RELAXATION PLATEAU OF TUNNELLING TWO-LEVEL SYSTEMS

RESULT

Independent two-level systems with asymmetry Δ ≥ 0 and tunnel splitting Δ0 > 0 have the density P0/Δ0 per unit volume, per unit Δ and per unit Δ0. A strain e changes Δ by 2γe. If the fastest thermal systems relax much faster than the drive, the relaxation of all the systems together gives

1/Q = πC/2, with C = P0γ²/(ρv²).

Here ρ is the mass density and ρv² the stiffness for the driven strain. For constant C the limit contains neither the frequency, nor the temperature, nor the relaxation mechanism.

CONVENTIONS AND PREMISES

• Each system has H = ½(Δσz + Δ0σx), level distance E = √(Δ² + Δ0²) and ratio u = Δ0/E.
• The strain is e = e0 cos ωt, and the response is linear in e0.
• 1/Q is the energy lost per cycle divided by 2π times the peak stored energy, which is ½ρv²e0² per unit volume.
• The populations relax at the rate 1/τ = u²Γm(E,T). Γm is thus the fastest rate at given E, reached at Δ = 0.
• Resonant absorption is left out. The distribution is extended to all Δ ≥ 0 and Δ0 > 0.

PROBLEM 1. Loss from one system

Show that one system per unit volume contributes

(1/Q)₁ = [γ²/(ρv² kB T)] (Δ/E)² sech²(E/2kBT) ωτ/(1 + ω²τ²).

Solution. The strain adds γeσz to H. In the energy basis σz has diagonal elements ±Δ/E and off-diagonal elements of magnitude Δ0/E. Let s be the upper population minus the lower one. Its equilibrium value is −tanh(E/2kBT), and the strain shifts E by 2γeΔ/E. The equilibrium value therefore shifts by −χe, with

χ = [γ/(kBT)] (Δ/E) sech²(E/2kBT).

The relaxation equation τ dδs/dt + δs = −χe0 cos ωt has the periodic solution

δs = −χe0 (cos ωt + ωτ sin ωt)/(1 + ω²τ²).

The stress from the changed populations is γ(Δ/E)δs. Its work over one cycle, the integral of stress times de/dt, is

πγ(Δ/E)χe0² ωτ/(1 + ω²τ²).

Division by 2π · ½ρv²e0² gives the claim.

PROBLEM 2. Sum over the distribution

Show that, with y = E/(2kBT) and x = ω/Γm,

1/Q = 2C ∫₀^∞ sech²y J(x) dy,
J(x) = ½ ∫₀¹ √(1 − w) x/(w² + x²) dw.

Solution. Insert Δ = E√(1 − u²) and Δ0 = Eu. The Jacobian is E/√(1 − u²), so the density in E and u is P0/[u√(1 − u²)]. The factor (Δ/E)² equals 1 − u², and ωτ = x/u². The sum of Problem 1 over all systems becomes

1/Q = [C/(kBT)] ∫₀^∞ dE sech²(E/2kBT) ∫₀¹ du [√(1 − u²)/u] (x/u²)/(1 + x²/u⁴).

With w = u² the inner integral is J(x). With dE = 2kBT dy the prefactor becomes 2C.

PROBLEM 3. The plateau

Show that J(x) ≤ π/4 and J(x) → π/4 for x → 0, and deduce the plateau. Show also that

J(x) = p(π/4 − arctan m) + ½b ln m,
p = √[(1 + √(1 + x²))/2], b = x/(2p), m = b/(p + 1).

Solution. With w = xr,

J(x) = ½ ∫₀^(1/x) √(1 − xr)/(1 + r²) dr.

The root is at most 1 and tends to 1 at each fixed r. Hence J is bounded by, and tends to, ½ · π/2 = π/4.

Summing over u at fixed E turns the loss peaks of single systems into a plateau. Plotted against x = ω/Γm are 4J/π and, for one system with u = 1/10, the factor ωτ/(1 + ω²τ²) divided by its maximum. The single system's curve falls on both sides of its peak, whereas 4J/π rises towards 1 as x decreases and levels off there.

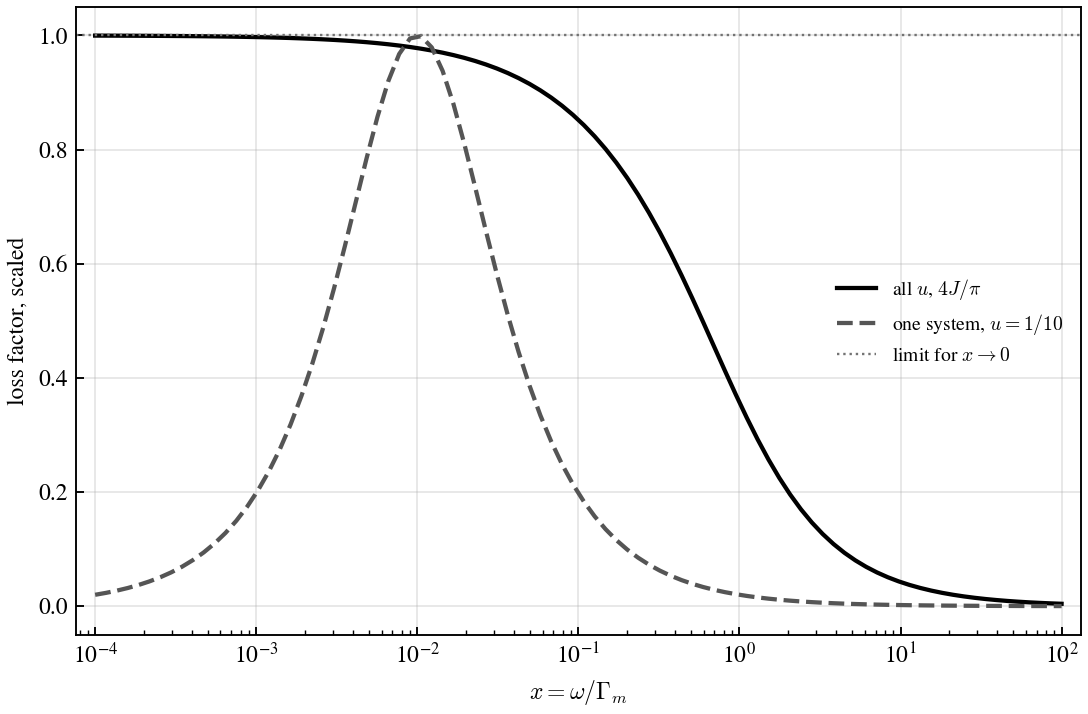

Now let ω/Γm → 0 at each fixed y > 0. The integrand sech²y J stays below (π/4) sech²y, which is integrable, so the limit may be taken under the integral. Since ∫₀^∞ sech²y dy = 1,

1/Q → 2C · π/4 = πC/2.

The function Γm(E,T) has dropped out, and with it the mechanism. Temperature has dropped out because the thermal window in E has width proportional to T, which cancels the factor 1/T of Problem 1.

For the closed form, write x/(w² + x²) = Im[1/(w − ix)] and substitute w = 1 − r². With a² = 1 − ix,

J = Im ∫₀¹ r²/(a² − r²) dr = Im[a artanh(1/a)].

Put a = p − ib, so that p² − b² = 1 and 2pb = x. Then artanh(1/a) = ½ ln[(a + 1)/(a − 1)], and the quotient has modulus 1/m and phase π/2 − 2 arctan m. The imaginary part of the product is the stated J.

PROBLEM 4. Phonon relaxation and the approach to the plateau

Take three acoustic branches with one speed v, one coupling γ and weak coupling. The strain amplitude of a phonon is its wave number times its displacement amplitude. Show that

Γm = Γ0 y³ coth y, Γ0 = 3γ²(2kBT)³/(2πρħ⁴v⁵),

and that R, the loss divided by πC/2, obeys for ω/Γ0 → 0

1 − R ≃ (π/√2) √(ω/Γ0).

Solution. In a volume V, a phonon of wave number κ has zero-point displacement √[ħ/(2ρVvκ)]. The squared transition element for emission is

γ²u² κ² ħ(n + 1)/(2ρVvκ),

where n is the Bose occupation. Each branch has Vκ²dκ/(2π²) modes in dκ. Fermi's golden rule at ħvκ = E gives the emission rate

u²γ²E³(n + 1)/(2πρħ⁴v⁵)

per branch. Absorption has n in place of n + 1. The population difference relaxes at the sum of both rates, and 2n + 1 = coth(E/2kBT). Three branches and E = 2kBTy give Γm.

For the approach, define D(x) = 1 − 4J(x)/π. Let h(w) = √(1 − w) for w < 1 and h(w) = 0 for larger w. Then

D(x) = (2/π) ∫₀^∞ [1 − h(w)] x/(w² + x²) dw.

The substitution w = xr shows that D increases with x. Set x0 = ω/Γ0 and y = t√x0. This gives

(1 − R)/√x0 = ∫₀^∞ sech²(t√x0) D(x) dt, x = x0/(y³ coth y).

Because y coth y ≥ 1, x is at most 1/t², and it tends to 1/t² for x0 → 0. The integrand is therefore bounded by D(1/t²) and tends to it. The integral of this bound follows from two steps:

∫₀^∞ t²/(1 + w²t⁴) dt = π/(2√2 w^(3/2)),
∫₀^∞ [1 − h(w)] w^(−3/2) dw = (π − 2) + 2 = π.

In the second line π − 2 comes from w < 1 and 2 from w > 1. The product (2/π) · π/(2√2) · π = π/√2 is finite, which justifies the limit and proves the claim.

PROBLEM 5. Tantalum oxide mirror coating at 5 K

A micromechanical mirror vibrates at 1 MHz and carries an amorphous tantalum oxide coating at 5 K. The coating is represented by the model of Problem 4 with these assumed parameters:

P0 = 10⁴⁵ J⁻¹ m⁻³
γ = 0.5 eV
ρ = 7000 kg/m³
v = 3000 m/s

The coating holds an assumed 1 % of the strain energy, and the rest of the mirror is taken as lossless. Find the coating loss and the mirror's Q, and test the independence of frequency, temperature and mechanism.

Solution. The parameters give C = 1.02 × 10⁻⁴ and the plateau

πC/2 = 1.60 × 10⁻⁴.

The rate scale is Γ0 = 3.83 × 10¹⁰ s⁻¹. At E = 2kBT the fastest rate is Γm = Γ0 coth 1, so that ω/Γm = 1.25 × 10⁻⁴. This is much less than 1, as the plateau requires. At the same energy ħΓm/E = 0.0384, below one tenth, which is consistent with weak coupling there.

The integral of Problem 2, with the closed form of J, gives R = 0.9727. The coating loss is therefore

1/Q = 1.56 × 10⁻⁴.

The deficit 1 − R is 0.0273; the leading formula of Problem 4 gives 0.0284.

Three variations change one premise each. The last replaces the phonon law by an assumed law Γm = Γ0 y coth y, which has the same rate at E = 2kBT.

Case: R; coating 1/Q
5 K, 1 MHz, phonon law: 0.9727; 1.56 × 10⁻⁴
5 K, 10 kHz, phonon law: 0.9972; 1.60 × 10⁻⁴
2.5 K, 1 MHz, phonon law: 0.9267; 1.48 × 10⁻⁴
5 K, 1 MHz, assumed law: 0.9995; 1.60 × 10⁻⁴

All four values of R lie between 9/10 and 1. In this model the loss thus stays within one tenth of πC/2 under each change.

The mirror's 1/Q is the coating's 1/Q times the coating's share of the strain energy. Hence the mirror has 1/Q = 1.56 × 10⁻⁶ and

Q = 6.43 × 10⁵.

This value belongs to the model coating with the assumed parameters.